\section*{Von Neumann--Mullins law for a columnar film}

\textbf{Lecturer.} Take a film of thickness $h$ whose grain boundaries run straight through it. A grain with $n$ sides then changes its in-plane area $A$ at the rate
\begin{equation}
\frac{dA}{dt}=\frac{\pi}{3}\,M\gamma\,(n-6),
\label{law}
\end{equation}
where $\gamma$ is the boundary energy per unit area and $M$ is the boundary mobility, defined as normal speed divided by driving pressure.

\textbf{Student.} The right-hand side contains no size and no shape. Why should a long thin grain obey the same rule as a compact one? I want to see every assumption first.

\textbf{Lecturer.} There are five.
\begin{enumerate}
\item Each boundary is a wall perpendicular to the film plane, standing on a plane curve. The film surfaces are flat and exert no force on the walls.
\item The values of $\gamma$ and $M$ are constant and the same for all boundaries.
\item A wall moves along its normal at a speed equal to $M$ times the driving pressure. The pressure comes from boundary energy alone.
\item Three walls meet at each junction. The junction line has no energy and no drag of its own, so the forces on it balance at every instant.
\item The grain is bounded by one closed loop that does not cross itself. The loop consists of $n$ smooth arcs, and $n$ stays fixed during the time considered.
\end{enumerate}

\textbf{Student.} A surface in three dimensions has two principal curvatures. You have drawn plane curves. Where did the second curvature go?

\textbf{Lecturer.} By premise 1, one principal direction runs along the film normal. The wall is straight in that direction, so that curvature is zero. The other is the curvature $\kappa$ of the plane curve. It has the same value at every depth, so every depth moves at the same speed and the wall stays perpendicular to the film. The problem remains two-dimensional as time passes.

\subsection*{The speed of a wall}

\textbf{Student.} Then derive the speed. I do not want ``curved boundaries move toward their centre'' as an extra assumption.

\textbf{Lecturer.} Walk around the grain counterclockwise, with the grain on your left. Let $s$ be arc length and $\theta$ the angle of the tangent. The unit tangent, the outward unit normal and the curvature are
\begin{equation}
\mathbf T=(\cos\theta,\sin\theta),\qquad
\mathbf N=(\sin\theta,-\cos\theta),\qquad
\kappa=\frac{d\theta}{ds}.
\label{frame}
\end{equation}
With this convention $\kappa$ is positive where the grain bulges outward. Differentiating the normal gives $d\mathbf N/ds=\kappa\mathbf T$.

Now displace a piece of one arc outward by a small distance $\eta\,\delta(s)$, where $\delta$ vanishes near both ends of the arc. The junctions do not move. The displaced curve is $\mathbf r+\eta\delta\mathbf N$, and its derivative with respect to the old arc length is
\begin{equation}
\frac{d}{ds}(\mathbf r+\eta\delta\mathbf N)
=(1+\eta\kappa\delta)\mathbf T+\eta\frac{d\delta}{ds}\mathbf N .
\end{equation}
The length of this vector is $1+\eta\kappa\delta$ to first order in $\eta$, because the normal component enters through its square. The wall energy and the swept volume therefore change by
\begin{equation}
\Delta E=\gamma h\,\eta\int\kappa\,\delta\,ds,
\qquad
\Delta V=h\,\eta\int\delta\,ds .
\label{variation}
\end{equation}

\textbf{Student.} Both contain $h$. Is that why the thickness is missing from your law?

\textbf{Lecturer.} Yes. Shrink the displaced piece to a point. The energy cost per unit volume swept outward tends to $\gamma\kappa$, and $h$ has cancelled. The driving pressure in the outward direction is minus that cost. Premise 3 then gives the outward normal speed
\begin{equation}
v_N=-M\gamma\kappa .
\label{speed}
\end{equation}
Where the grain bulges outward, $\kappa>0$ and the wall moves inward. Where the wall is dented inward, $\kappa<0$ and it moves outward.

\textbf{Student.} Can I check the pressure without the variation?

\textbf{Lecturer.} Take a circular arc of radius $r$ and opening angle $\phi$. Its wall energy is $\gamma h\phi r$, and the sector behind it has volume $h\phi r^2/2$. Differentiate both with respect to $r$ and divide. The result is $\gamma/r$, which is $\gamma\kappa$ for a circle.

\subsection*{The angle at a junction}

\textbf{Student.} The law has a 6 in it. Nothing so far knows about the number 6.

\textbf{Lecturer.} It enters at the junctions. Let $\mathbf t_1,\mathbf t_2,\mathbf t_3$ be unit vectors that point from a junction into its three walls. If the junction moves by a small vector $\mathbf u$, wall $i$ changes its length by $-\mathbf t_i\cdot\mathbf u$. The energy changes by $-\gamma h\,\mathbf u\cdot(\mathbf t_1+\mathbf t_2+\mathbf t_3)$. By premise 4 the force on the junction vanishes, so
\begin{equation}
\mathbf t_1+\mathbf t_2+\mathbf t_3=0 .
\label{balance}
\end{equation}
Move $\mathbf t_3$ to the other side and square:
\begin{equation}
2+2\,\mathbf t_1\cdot\mathbf t_2=1
\quad\Longrightarrow\quad
\mathbf t_1\cdot\mathbf t_2=-\frac12 .
\end{equation}
The angle between the two walls is $2\pi/3$. The same argument holds for the other two pairs. The three angles fill a full turn, so each of the three grains has an interior angle of $2\pi/3$ there.

\textbf{Student.} Equal energies gave equal angles. If one wall had a different energy, would this step fail?

\textbf{Lecturer.} The vectors in \eqref{balance} would carry different weights, and the squaring step would give another angle. That is where premise 2 enters the junction condition. It enters \eqref{speed} as well, because we shall take $M\gamma$ out of an integral over all sides.

\subsection*{From wall speed to area}

\textbf{Student.} You will now integrate the normal speed around the grain. But the corners move too. Does a moving corner not sweep out area of its own?

\textbf{Lecturer.} Let us compute it. Describe each arc by $x(u,t)$ and $y(u,t)$, with $u$ running over a fixed interval and increasing counterclockwise. Subscripts $u$ and $t$ denote partial derivatives. Green's theorem gives the enclosed area as
\begin{equation}
A=\frac12\sum_{j=1}^{n}\int_j (x\,y_u-y\,x_u)\,du .
\end{equation}
Differentiate under the integral:
\begin{equation}
\frac{dA}{dt}=\frac12\sum_{j=1}^{n}\int_j
(x_t y_u+x\,y_{ut}-y_t x_u-y\,x_{ut})\,du .
\end{equation}
Integrate the two terms with mixed derivatives by parts:
\begin{equation}
\frac{dA}{dt}=\sum_{j=1}^{n}\int_j (x_t y_u-y_t x_u)\,du
+\frac12\sum_{j=1}^{n}\Big[x\,y_t-y\,x_t\Big]_{\text{start of }j}^{\text{end of }j}.
\label{parts}
\end{equation}
The end of one arc is the start of the next. Both arcs share the position and the velocity of that junction, so each corner appears once with a plus sign and once with a minus sign. The last sum is zero.

\textbf{Student.} And the first sum is the normal speed?

\textbf{Lecturer.} The outward normal times the length element is $\mathbf N\,ds=(y_u,-x_u)\,du$. The integrand is therefore $\mathbf r_t\cdot\mathbf N\,ds=v_N\,ds$, and
\begin{equation}
\frac{dA}{dt}=\sum_{j=1}^{n}\int_j v_N\,ds .
\label{arearate}
\end{equation}
If the labels $u$ slide along the wall, $\mathbf r_t$ gains a tangential part, which the product with $\mathbf N$ removes.

\textbf{Student.} Show me one case in which a corner really moves.

\textbf{Lecturer.} Take the region between the line $y=0$ and the parabola $y=kx(L-x)$. Keep $k$ fixed and let the right-hand corner move at speed $w=dL/dt$. The area is $kL^3/6$, so it grows at $kL^2w/2$. For \eqref{arearate}, write the parabola as $x=Lu$, $y=kL^2u(1-u)$. Then
\begin{equation}
x_t y_u-y_t x_u
=kL^2w\big[u(1-2u)-2u(1-u)\big]=-kL^2w\,u .
\end{equation}
A counterclockwise walk follows the parabola from $u=1$ to $u=0$, which gives $kL^2w/2$. The straight side has $y=0$ throughout and contributes nothing. The two rates agree without an extra corner term.

\subsection*{Counting the turns}

\textbf{Student.} Now the shape must enter, because you need the curvature along every side.

\textbf{Lecturer.} Insert \eqref{speed} into \eqref{arearate} and use $\kappa\,ds=d\theta$:
\begin{equation}
\frac{dA}{dt}=-M\gamma\sum_{j=1}^{n}\int_j\kappa\,ds
=-M\gamma\sum_{j=1}^{n}\Delta\theta_j ,
\label{turning}
\end{equation}
where $\Delta\theta_j$ is the angle through which the tangent turns along side $j$. The area rate needs the total turning on the sides. It does not need to know where on a side the turning takes place.

\textbf{Student.} That still leaves $n$ unknown angles.

\textbf{Lecturer.} Their sum is fixed. The theorem of turning tangents applies to a closed, piecewise smooth plane curve that does not cross itself. On one counterclockwise trip, the turning along the arcs plus the jumps at the corners equals $2\pi$. At a corner with interior angle $2\pi/3$, the direction jumps to the left by
\begin{equation}
\pi-\frac{2\pi}{3}=\frac{\pi}{3}.
\end{equation}
There are $n$ such corners, so
\begin{equation}
\sum_{j=1}^{n}\Delta\theta_j=2\pi-\frac{n\pi}{3}.
\label{sum}
\end{equation}
Substitution into \eqref{turning} gives
\begin{equation}
\frac{dA}{dt}=-M\gamma\left(2\pi-\frac{n\pi}{3}\right)
=\frac{\pi}{3}M\gamma(n-6),
\end{equation}
which is \eqref{law}. Six corners supply the full turn by themselves. With fewer than six, the sides must turn left on balance, and the grain shrinks. With more than six, they must turn right on balance, and it grows.

\textbf{Student.} A six-sided grain could still have strongly curved sides. Does it stand still?

\textbf{Lecturer.} Its area stands still. Its walls can move, with gains on dented stretches equal to losses on bulging ones.

\subsection*{An irregular grain}

\textbf{Student.} I would like to see a lopsided four-sided grain, with at least one dented side.

\textbf{Lecturer.} Put the corners on a trapezoid whose base is twice as long as each of its other three sides. Its angles are $\pi/3$ at the base and $2\pi/3$ at the top. Replace each straight side by a curve that leaves the chord at an outward angle $a$ and returns to it at an outward angle $b$. Negative values mean inward. Going counterclockwise, choose
\begin{center}
\begin{tabular}{lccc}
side & $a$ & $b$ & $a+b$\\ \hline
base & $\pi/4$ & $\pi/6$ & $5\pi/12$\\
right & $\pi/6$ & $-\pi/12$ & $\pi/12$\\
top & $\pi/12$ & $-\pi/6$ & $-\pi/12$\\
left & $\pi/6$ & $\pi/12$ & $\pi/4$
\end{tabular}
\end{center}
At each corner, add the trapezoid angle, $b$ of the arriving side and $a$ of the departing side. The sum is $2\pi/3$ all four times, so the junction condition holds.

\textbf{Student.} You have given the end angles. What are the curves in between?

\textbf{Lecturer.} Measure lengths in units of the chord. Let $\xi$ run from 0 to 1 along it, and let the outward deviation be
\begin{equation}
g(\xi)=\xi(1-\xi)\big[(1-\xi)\tan a+\xi\tan b\big].
\end{equation}
Its slopes are $\tan a$ at the start and $-\tan b$ at the end. The turning along one side is
\begin{equation}
\int\kappa\,ds=-\int_0^1\frac{g''(\xi)}{1+g'(\xi)^2}\,d\xi .
\end{equation}
Numerical integration over the four sides gives a total of 2.0944. Equation \eqref{sum} gives $2\pi/3$, which is 2.0944. The top side turns the other way from the base, and the total is still the one fixed by the corners.

\subsection*{Where the area goes}

\textbf{Student.} Four-sided grains shrink. Something else must fill the space. Does your law know that?

\textbf{Lecturer.} Take a film that repeats periodically in both in-plane directions. Let one period contain $F$ grains, $E$ walls and $V$ junctions, with each grain a simple cell as in premise 5. Euler's relation for a periodic plane map is $V-E+F=0$. Three walls meet at each junction and each wall has two ends, so $V=2E/3$. Hence $E=3F$. Each wall is a side of two grains, so
\begin{equation}
\sum_{\text{grains}}n=2E=6F
\quad\Longrightarrow\quad
\sum_{\text{grains}}\frac{dA}{dt}
=\frac{\pi}{3}M\gamma\sum_{\text{grains}}(n-6)=0 .
\end{equation}
The total area is conserved, as it must be.

\textbf{Student.} And if one grain lies entirely inside another?

\textbf{Lecturer.} The inner grain has a smooth loop with no corners. Its tangent turns by $2\pi$, so its area changes at $-2\pi M\gamma$. The surrounding grain gains that amount in addition to what its outer loop gives. It has two boundary loops, so premise 5 excludes it from \eqref{law}.

\subsection*{A four-sided grain at 350 $^\circ$C}

\textbf{Student.} Put in numbers. How long does a four-sided grain last in a columnar Al film at 350 $^\circ$C?

\textbf{Lecturer.} I can answer for a model film standing in for that one. For its walls at this temperature I assume an energy $\gamma$ of 0.3 J/m$^2$ and a mobility $M$ of 10⁻¹⁵ m$^4$/(J\,s). The grain starts with an area $A_0$ of 5 × 10⁵ nm$^2$. For $n=4$,
\begin{equation}
\frac{dA}{dt}=-\frac{2\pi}{3}M\gamma .
\label{four}
\end{equation}
The grain loses 628 nm$^2$ per second.

\textbf{Student.} Let me test that with an actual shape. Suppose the four sides are equal circular arcs and the corners form a square.

\textbf{Lecturer.} By \eqref{sum}, the arcs share a turning of $2\pi/3$, so each turns by $\pi/6$. If their radius is $R$, the chord is $2R\sin(\pi/12)$. The area is that of the square plus four circular segments:
\begin{equation}
A_0=4R^2\sin^2\frac{\pi}{12}
+4\cdot\frac{R^2}{2}\left(\frac{\pi}{6}-\sin\frac{\pi}{6}\right)
=R^2\left(1-\sqrt3+\frac{\pi}{3}\right).
\end{equation}
This gives $R$ as 1260 nm. The walls move inward at $M\gamma/R$, which is 0.238 nm/s, and the perimeter $4R\pi/6$ is 2640 nm. Speed times perimeter is 628 nm$^2$/s, the same loss as before.

\textbf{Student.} As the grain shrinks, $R$ falls and the walls speed up. Should the area not disappear faster and faster?

\textbf{Lecturer.} For this shape the speed varies as $1/R$ and the perimeter as $R$, so their product does not depend on size. Nor do the sides have to remain circular arcs. Equation \eqref{four} holds at each instant for any four-sided shape that meets the premises. Its right-hand side is constant, so integration gives
\begin{equation}
A(t)=A_0-\frac{2\pi}{3}M\gamma t,
\qquad
t_{\mathrm v}=\frac{3A_0}{2\pi M\gamma},
\end{equation}
where $t_{\mathrm v}$ is the time at which the area reaches zero, provided the grain keeps its four sides until then. For the model film, $t_{\mathrm v}$ is 796 s.

Straight lines fan out from a common starting area: they fall for four and five sides, stay level for six, and rise for seven and eight. They show $A(t)$ from \eqref{law} for grains that keep their number of sides, with $A_0$ fixed at 5 × 10⁵ nm$^2$, $\gamma$ at 0.3 J/m$^2$ and $M$ at 10⁻¹⁵ m$^4$/(J\,s). Each additional side changes the slope by the same amount.

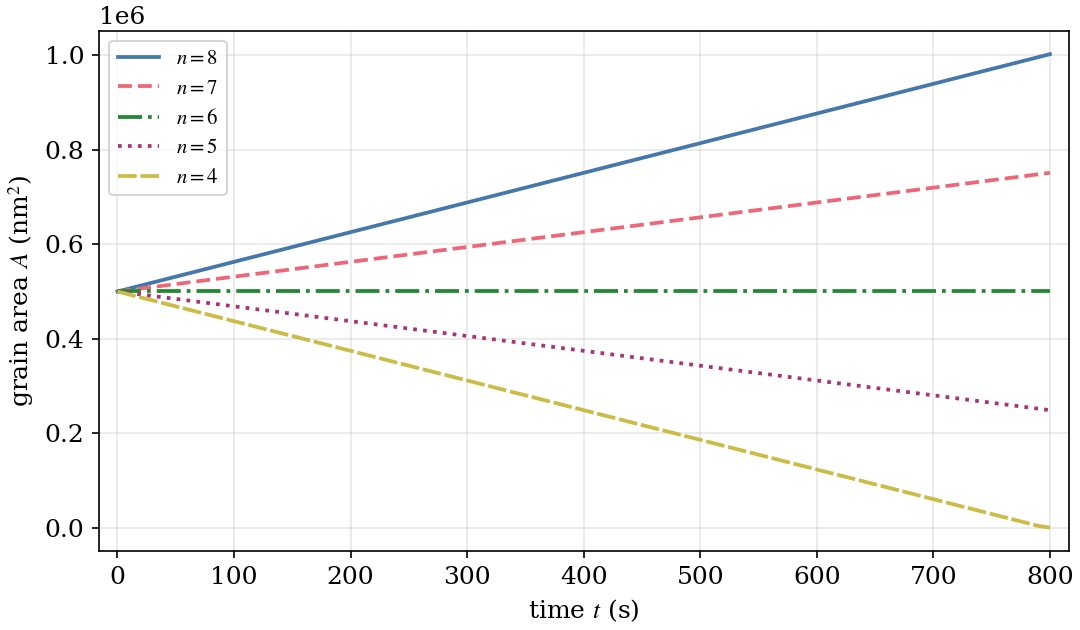

